In a disordered insulator at low temperature, a microwave photon can be absorbed by an electron shared between two localized states. Let the states lie a distance $r$ apart, with site energies differing by $\Delta=\varepsilon_1-\varepsilon_2$ and a tunnelling amplitude $I(r)=I_0e^{-r/\xi}$. The electron then has two levels, separated by $\Gamma=\sqrt{\Delta^2+4I^2}$, and absorption requires $\Gamma=\hbar\omega$. The example is a two-site model of a gated GaAs layer with decay length $\xi=50$ nm, exposed to a 3 GHz field along the axis of the pair.

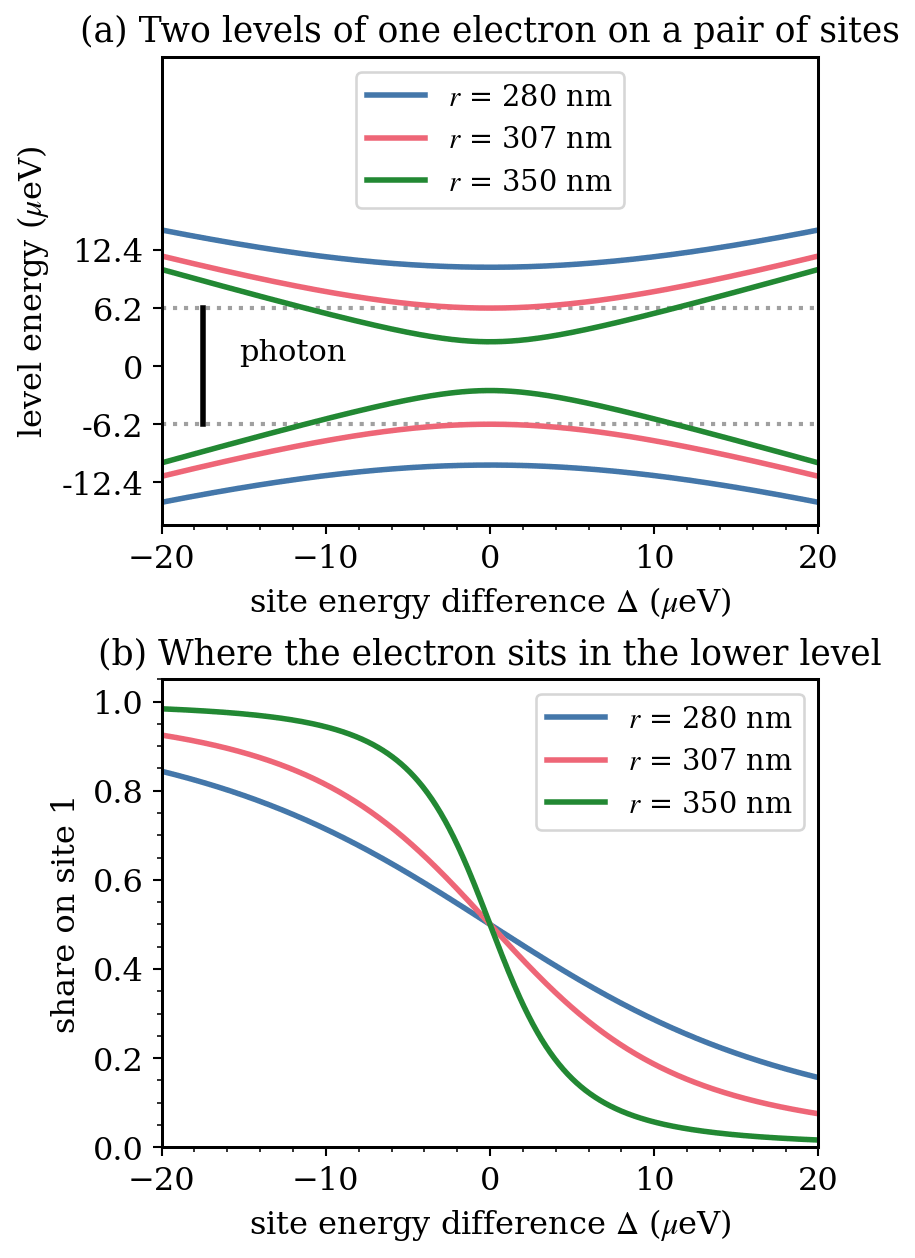

Consider an electron in the lower level of the 350 nm pair, with site 1 the deeper one. In panel (a), the photon fits where the green curves meet the dotted lines; the relevant meeting point is the one at negative $\Delta$. The same detuning in panel (b) gives the electron's initial distribution: a share of about 0.95 on site 1. The upper level is orthogonal to the lower, so its shares are interchanged. Absorption therefore shifts the electron's mean position by about $(0.95-0.05)\times350\approx315$ nm, nearly the full length of the pair.

The strength of the transition follows a different quantity. With $p$ the share on site 1, and with the direct dipole between the two orbitals neglected, the transition dipole divided by the charge is

$$|x_{-+}|=r\sqrt{p(1-p)} .$$

For this electron it is $350\times\sqrt{0.95\times0.05}\approx76$ nm. The photon carries the electron far, but the initial and final states overlap little on either site, and the field couples them weakly.

In the 307 nm pair, the salmon curves touch the dotted lines at a single detuning. Panel (b) shows that the electron is then evenly divided, and it remains so after absorption: its mean position does not change at all. What changes is the relative sign of the amplitudes on the two sites. Yet the transition dipole is $307/2\approx154$ nm, twice that of the 350 nm pair, and the squared dipole is about four times as large. The static displacement between the levels and the dipole that absorbs the photon are thus complementary: one is greatest where the other vanishes.

The manner of contact matters as well. The green curves cross the dotted lines obliquely, whereas the salmon curves are tangent to them. Near tangency, a given small tolerance in $\Gamma$ admits a wider range of $\Delta$. In a layer with a broad distribution of site energies, this favours pairs close to the minimum distance, in addition to their larger dipole. At leading logarithmic order, half of the absorption comes from pairs within about $0.14\,\xi=7$ nm of that minimum.

At 280 nm the electron has no resonant detuning. The blue levels are separated by more than the photon bar even at $\Delta=0$, and detuning only widens the gap. The shortest absorbing pair satisfies $2I(r)=\hbar\omega$, which defines the Mott distance

$$r_\omega=\xi\ln\frac{2I_0}{\hbar\omega}.$$

Lowering the frequency draws the dotted lines together and moves the tangency to longer pairs. The ratio of the green gap at $\Delta=0$ to the photon bar gives the frequency at which 350 nm becomes the minimum distance, about 1.3 GHz. In $d$ dimensions, the growth of $r_\omega$ supplies the logarithms in Mott's conductivity, $\sigma\propto\omega^2\ln^{d+1}(2I_0/\hbar\omega)$, for non-interacting electrons with a flat density of states.

The distances depend on an assumed prefactor, $I_0=2.86$ meV; doubling it would lengthen $r_\omega$ by $50\ln2\approx35$ nm. The isolation of the pair is also an idealization. For these parameters, a disc of radius $r_\omega$ contains on average about 0.5 other states per spin within one photon energy, so a third site can often disturb the two-level process.